\section{Critical concentration gradient for nucleation in an amorphous interlayer}

\subsection{Premises and conventions}

An amorphous interlayer lies between a metal and silicon. Its composition $c$ is the atomic fraction of silicon, and it varies along the layer normal $z$. A crystalline silicide may nucleate inside the layer. The derivation rests on five premises.

\begin{enumerate}
\item \textbf{Linear profile.} The composition is
\begin{equation}
c(z)=c_0+Gz,\qquad G=\frac{\Delta c}{L}>0,
\label{eq:profile}
\end{equation}
where $L$ is the thickness of the interlayer and $\Delta c$ the composition range that it spans. The origin $z=0$ is the plane with $c=c_0$.
\item \textbf{Polymorphic transformation.} Each volume element crystallises at the composition it already has. The profile \eqref{eq:profile} is therefore the same before and after the transformation, inside the nucleus and outside it.
\item \textbf{Parabolic driving force.} Let $g(c)$ be the free energy per volume of the amorphous phase minus that of the crystal, both taken at the same composition $c$. A positive $g$ favours the crystal. We take
\begin{equation}
g(c)=g_0-\frac{a}{2}(c-c_0)^2,\qquad g_0>0,\quad a>0 .
\label{eq:drive}
\end{equation}
\item \textbf{Interface.} The interface between nucleus and matrix is sharp and isotropic. Its energy per area $\sigma>0$ depends neither on composition nor on curvature. Strain energy, volume change and any difference in gradient energy between the two phases are set to zero.
\item \textbf{Shape and place.} The nucleus is a sphere of radius $r$ that lies wholly inside the interlayer. The temperature is fixed.
\end{enumerate}

The driving force \eqref{eq:drive} vanishes at $c=c_0\pm w$, with
\begin{equation}
w=\sqrt{\frac{2g_0}{a}} .
\label{eq:w}
\end{equation}
The interval between these two compositions is the window in which crystallisation lowers the free energy. In space the window has the width $2w/G$, so a steeper gradient makes it narrower. The question is how narrow it may become before a spherical critical nucleus ceases to exist.

\subsection{Work of formation}

Let the centre of the sphere lie where the composition is $c_0+\delta$, and measure $z'$ from that centre. By the second premise, the transformation of a volume element $dV$ changes the free energy by $-g(c)\,dV$ and leaves the rest of the layer as it was. Adding the interface energy gives the work of formation
\begin{equation}
W(r,\delta)=4\pi\sigma r^2-\int_{\text{sphere}}\left[g_0-\frac a2(\delta+Gz')^2\right]dV .
\label{eq:Wdef}
\end{equation}
A slice of the sphere at height $z'$ is a disc of area $\pi(r^2-z'^2)$. The term linear in $z'$ integrates to zero by symmetry, and the quadratic term needs
\begin{equation}
\int_{-r}^{r}\pi(r^2-z'^2)z'^2\,dz'
=2\pi\left(\frac{r^5}{3}-\frac{r^5}{5}\right)=\frac{4\pi r^5}{15}.
\end{equation}
Hence
\begin{equation}
W(r,\delta)=4\pi\sigma r^2-\frac{4\pi}{3}\left(g_0-\frac{a\delta^2}{2}\right)r^3+\frac{2\pi}{15}\,aG^2r^5 .
\label{eq:W}
\end{equation}
The first two terms are those of a sphere in a uniform matrix of composition $c_0+\delta$. The third is the cost of the gradient. It grows as $r^5$ because the squared composition deviation grows as $r^2$ and the volume as $r^3$.

\subsection{The critical nucleus is centred at $c_0$}

A critical nucleus is a saddle point of $W$: a maximum with respect to size and a minimum with respect to position. Stationarity with respect to position requires
\begin{equation}
\frac{\partial W}{\partial\delta}=\frac{4\pi}{3}\,a\,\delta\,r^3=0 ,
\end{equation}
which for $r>0$ gives $\delta=0$. There the second derivative $\partial^2W/\partial\delta^2=4\pi ar^3/3$ is positive, and the mixed derivative $\partial^2W/\partial r\,\partial\delta=4\pi a\delta r^2$ vanishes. Size and position therefore decouple at $\delta=0$. A saddle point exists if and only if the function
\begin{equation}
W(r)\equiv W(r,0)=4\pi\sigma r^2-\frac{4\pi}{3}g_0r^3+\frac{2\pi}{15}aG^2r^5
\label{eq:W0}
\end{equation}
has a maximum at some $r>0$ with negative curvature.

\subsection{Condition for a stationary radius}

Differentiation of \eqref{eq:W0} gives
\begin{equation}
\frac{dW}{dr}=8\pi\sigma r-4\pi g_0r^2+\frac{2\pi}{3}aG^2r^4 .
\label{eq:dW}
\end{equation}
Setting this to zero and dividing by $4\pi r^2$ yields
\begin{equation}
\frac{2\sigma}{r}=g_0-\frac{aG^2r^2}{6}.
\label{eq:balance}
\end{equation}
The right-hand side is the driving force averaged over the surface of the sphere, because the mean of $z'^2$ over that surface is $r^2/3$. The left-hand side is the capillary pressure. A small sphere has too large a capillary pressure, while a large sphere reaches into compositions where the driving force is weak or negative. A balance requires a radius between these extremes.

To find when such a radius exists, solve \eqref{eq:balance} for $G^2$ and call the result $Q(r)$:
\begin{equation}
Q(r)=\frac{6(g_0r-2\sigma)}{a\,r^3}.
\label{eq:Q}
\end{equation}
With this function the derivative \eqref{eq:dW} takes the form
\begin{equation}
\frac{dW}{dr}=\frac{2\pi a r^4}{3}\left[G^2-Q(r)\right],
\label{eq:sign}
\end{equation}
as multiplying out confirms. The sign of $dW/dr$ is the sign of $G^2-Q(r)$.

The shape of $Q$ follows from its derivative,
\begin{equation}
\frac{dQ}{dr}=\frac{6}{a}\,\frac{g_0r-3(g_0r-2\sigma)}{r^4}
=\frac{12(3\sigma-g_0r)}{a\,r^4}.
\end{equation}
Thus $Q$ is negative for $r<2\sigma/g_0$ and zero at $r=2\sigma/g_0$. It rises to a single maximum at
\begin{equation}
r_c=\frac{3\sigma}{g_0}
\label{eq:rc}
\end{equation}
and then falls towards zero as $r\to\infty$. The maximum value is
\begin{equation}
Q(r_c)=\frac{6\sigma}{a}\,\frac{g_0^3}{27\sigma^3}=\frac{2g_0^3}{9a\sigma^2}\equiv G_c^2 .
\label{eq:Gc}
\end{equation}

Three cases follow from \eqref{eq:sign}.

\begin{itemize}
\item $G>G_c$. Then $G^2>Q(r)$ for every $r$, so $W$ rises monotonically with $r$. There is no stationary radius and no critical nucleus. Any sphere lowers its free energy by shrinking.
\item $G=G_c$. Then $dW/dr$ touches zero at $r_c$ without changing sign. The point is an inflection, not a maximum.
\item $G<G_c$. Then $Q(r)=G^2$ has two solutions $r^*<r_c<r_2$. The derivative $dW/dr$ is positive below $r^*$, negative between $r^*$ and $r_2$, and positive above $r_2$. Hence $r^*$ is a maximum of $W$, the critical nucleus, and $r_2$ is a minimum.
\end{itemize}

Since $dQ/dr>0$ at $r^*$, equation \eqref{eq:sign} also gives $d^2W/dr^2<0$ there, as a saddle point requires.

\subsection{Critical thickness}

With $G=\Delta c/L$, the condition $G<G_c$ becomes
\begin{equation}
L>L_c=\frac{\Delta c}{G_c}=3\sigma\,\Delta c\,\sqrt{\frac{a}{2g_0^3}} .
\label{eq:Lc}
\end{equation}
This is the critical thickness. Equations \eqref{eq:w} and \eqref{eq:rc} give it the geometric form
\begin{equation}
L_c=r_c\,\frac{\Delta c}{w},\qquad\text{or}\qquad G_c\,r_c=w .
\label{eq:geom}
\end{equation}
At the threshold the poles of the sphere of radius $r_c$ touch the two planes on which the driving force vanishes. For $G<G_c$ the critical nucleus satisfies $Gr^*<G_cr_c=w$, so it lies entirely within the window of positive driving force.

The fifth premise demands that the spheres fit into the layer. Equation \eqref{eq:balance} bounds the composition reached by any stationary sphere:
\begin{equation}
G^2r^2=\frac6a\left(g_0-\frac{2\sigma}{r}\right)<\frac{6g_0}{a}=3w^2 .
\label{eq:fit}
\end{equation}
If the layer contains the compositions from $c_0-\sqrt3\,w$ to $c_0+\sqrt3\,w$, both stationary spheres fit.

\subsection{Radius and barrier above the threshold}

The uniform matrix of composition $c_0$ supplies natural units. For $G=0$ the critical radius is $2\sigma/g_0$ and the barrier is
\begin{equation}
W_0=\frac{16\pi\sigma^3}{3g_0^2}.
\end{equation}
Define $x=g_0r/(2\sigma)$ and $u=G/G_c=L_c/L$. Substitution into \eqref{eq:W0} gives
\begin{equation}
\frac{W}{W_0}=3x^2-2x^3+\frac{8}{45}u^2x^5 ,
\label{eq:scaled}
\end{equation}
and the stationarity condition becomes
\begin{equation}
1-x+\frac{4u^2}{27}x^3=0 .
\label{eq:cubic}
\end{equation}
Put $x=(3/u)\sin\varphi$ and multiply by $u$. The cubic turns into
\begin{equation}
u=3\sin\varphi-4\sin^3\varphi=\sin3\varphi .
\end{equation}
For $0<u<1$ the angles $\varphi=\frac13\arcsin u$ and $\varphi=\frac13(\pi-\arcsin u)$ give two different positive roots. These are the two found above, and the first angle, which has the smaller sine, belongs to the critical nucleus:
\begin{equation}
r^*=\frac{6\sigma}{g_0}\,\frac{L}{L_c}\,
\sin\left[\frac13\arcsin\frac{L_c}{L}\right],\qquad L>L_c .
\label{eq:rstar}
\end{equation}

To obtain the barrier, use \eqref{eq:cubic} in the form $u^2x^3=\frac{27}{4}(x-1)$ and eliminate $u$ from \eqref{eq:scaled}. The last term becomes $\frac65(x^3-x^2)$, so that at either stationary radius
\begin{equation}
\frac{W}{W_0}=\frac{x^2(9-4x)}{5}.
\label{eq:barrier}
\end{equation}
For the critical nucleus $x$ lies between 1, reached as $L\to\infty$, and $3/2$, reached as $L\to L_c$. The derivative of \eqref{eq:barrier} is $6x(3-2x)/5$, which is positive in this interval. The barrier therefore rises from $W_0$ to $\frac{27}{20}W_0$ as the layer is made thinner. It stays finite up to the threshold. Nucleation is forbidden below $L_c$ because the maximum merges with the minimum at $r_2$ and both disappear, not because the barrier diverges.

\subsection{When the crystal is stable after nucleation}

Passing the barrier leads to the minimum at $r_2$. Whether this sphere has a lower free energy than the untransformed layer depends on the sign of \eqref{eq:barrier} at $x_2=g_0r_2/(2\sigma)>3/2$. The sign is negative if $x_2>9/4$. From \eqref{eq:cubic},
\begin{equation}
u^2=\frac{27(x_2-1)}{4x_2^3},
\end{equation}
which decreases with $x_2$ for $x_2>3/2$ and equals $20/27$ at $x_2=9/4$. The sphere at $r_2$ is thus favoured over the untransformed layer if $u^2<20/27$, that is, if
\begin{equation}
L>L_s=\sqrt{\frac{27}{20}}\;L_c .
\label{eq:Ls}
\end{equation}
Between $L_c$ and $L_s$ a critical nucleus exists, but the sphere beyond it is metastable with respect to the amorphous layer. The condition $L>L_c$ is necessary for a critical nucleus, and the stronger condition $L>L_s$ is necessary for a spherical crystal that lowers the free energy.

\subsection{Consequence for phase selection}

Let several silicides, labelled $i$, compete in the same linear profile, each with its own $\sigma_i$, $a_i$ and driving force $g_i$ at its own optimum composition. Let each satisfy the fitting condition below \eqref{eq:fit}. As the interlayer thickens at fixed $\Delta c$, the first phase to acquire a critical nucleus is the one with the smallest value of
\begin{equation}
\sigma_i\sqrt{\frac{a_i}{g_i^3}} .
\label{eq:select}
\end{equation}
The largest driving force does not suffice to decide the order. Of two phases with equal $\sigma_i$ and $g_i$, the one with the smaller curvature $a_i$ comes first, since it tolerates a wider range of compositions.

\subsection{Illustration: an amorphous Zr--Si interlayer}

Consider a model amorphous Zr--Si interlayer at $T=$ 673 K. Its parameters at this temperature are assumed: a maximum driving force $g_0=$ 0.5 GPa, a curvature $a=$ 400 GPa and an interface energy $\sigma=$ 0.15 J\,m$^{-2}$. Here 1 GPa equals 1 GJ\,m$^{-3}$. The optimum composition is assumed to be $c_0=$ 0.5, and the layer is assumed to span $\Delta c=$ 0.5 symmetrically about it, from 0.25 to 0.75. The results below belong to this model.

The half-width of the composition window is $w=$ 0.0500. The compositions $c_0\pm\sqrt3\,w$ lie inside the layer, so the stationary spheres fit. Equations \eqref{eq:Gc}, \eqref{eq:rc} and \eqref{eq:Lc} give
\begin{itemize}
\item a critical gradient $G_c=$ 0.0556 nm$^{-1}$,
\item a radius at the threshold $r_c=$ 0.900 nm,
\item a critical thickness $L_c=$ 9 nm.
\end{itemize}
A thinner interlayer of this model has no spherical critical nucleus. By \eqref{eq:Ls}, a crystal that lowers the free energy requires a thickness above $L_s=$ 10.5 nm.

Now let the layer have grown to $L=$ 12 nm, which exceeds both thresholds. Then $u=L_c/L=$ 0.750, and \eqref{eq:rstar} gives a critical radius $r^*=$ 0.669 nm. The barrier in a uniform matrix would be $W_0=$ 1.41 eV. Equation \eqref{eq:barrier} raises it by the factor 1.13 to $W^*=$ 1.59 eV, which is 27.5 times $k_BT$. The remaining gradient thus multiplies the Boltzmann factor $\exp(-W^*/k_BT)$ by 0.0426 relative to the uniform matrix. The sphere at the minimum of $W$ has the radius $r_2=$ 1.66 nm and the work of formation −4.49 eV, so it is stable with respect to the untransformed layer.

The maximum of $W(r)$ flattens into an inflection as the thickness is reduced to $L_c$, and in the thinner layer it is gone. The curves give the work of formation of a sphere centred at $c_0$ for four thicknesses $L$, with $g_0=$ 0.5 GPa, $a=$ 400 GPa, $\sigma=$ 0.15 J\,m$^{-2}$ and $\Delta c=$ 0.5 held fixed. At $L=$ 10 nm, between $L_c$ and $L_s$, the minimum beyond the barrier stays above zero, whereas at $L=$ 12 nm the curve falls below zero.

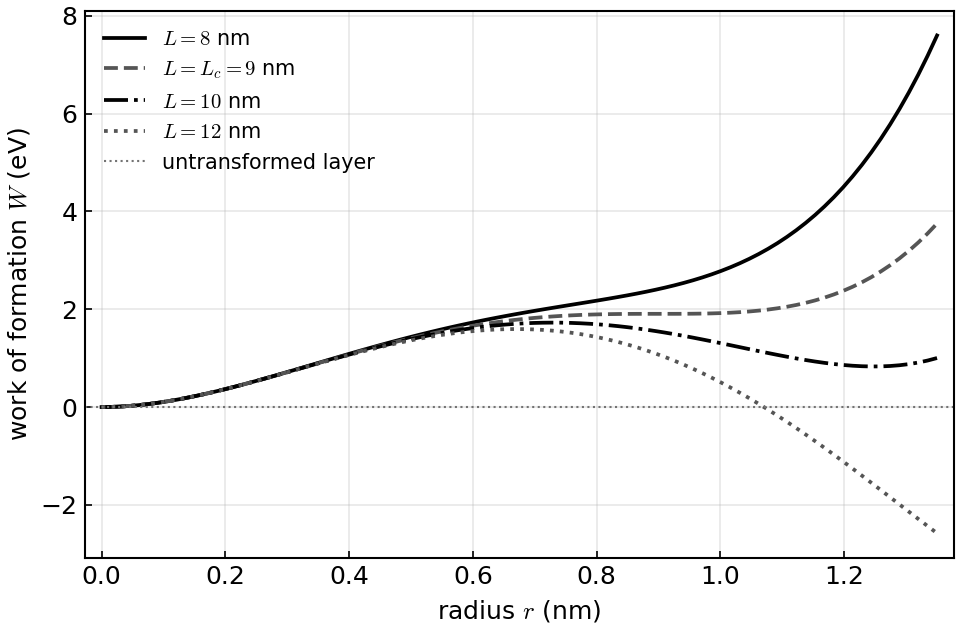

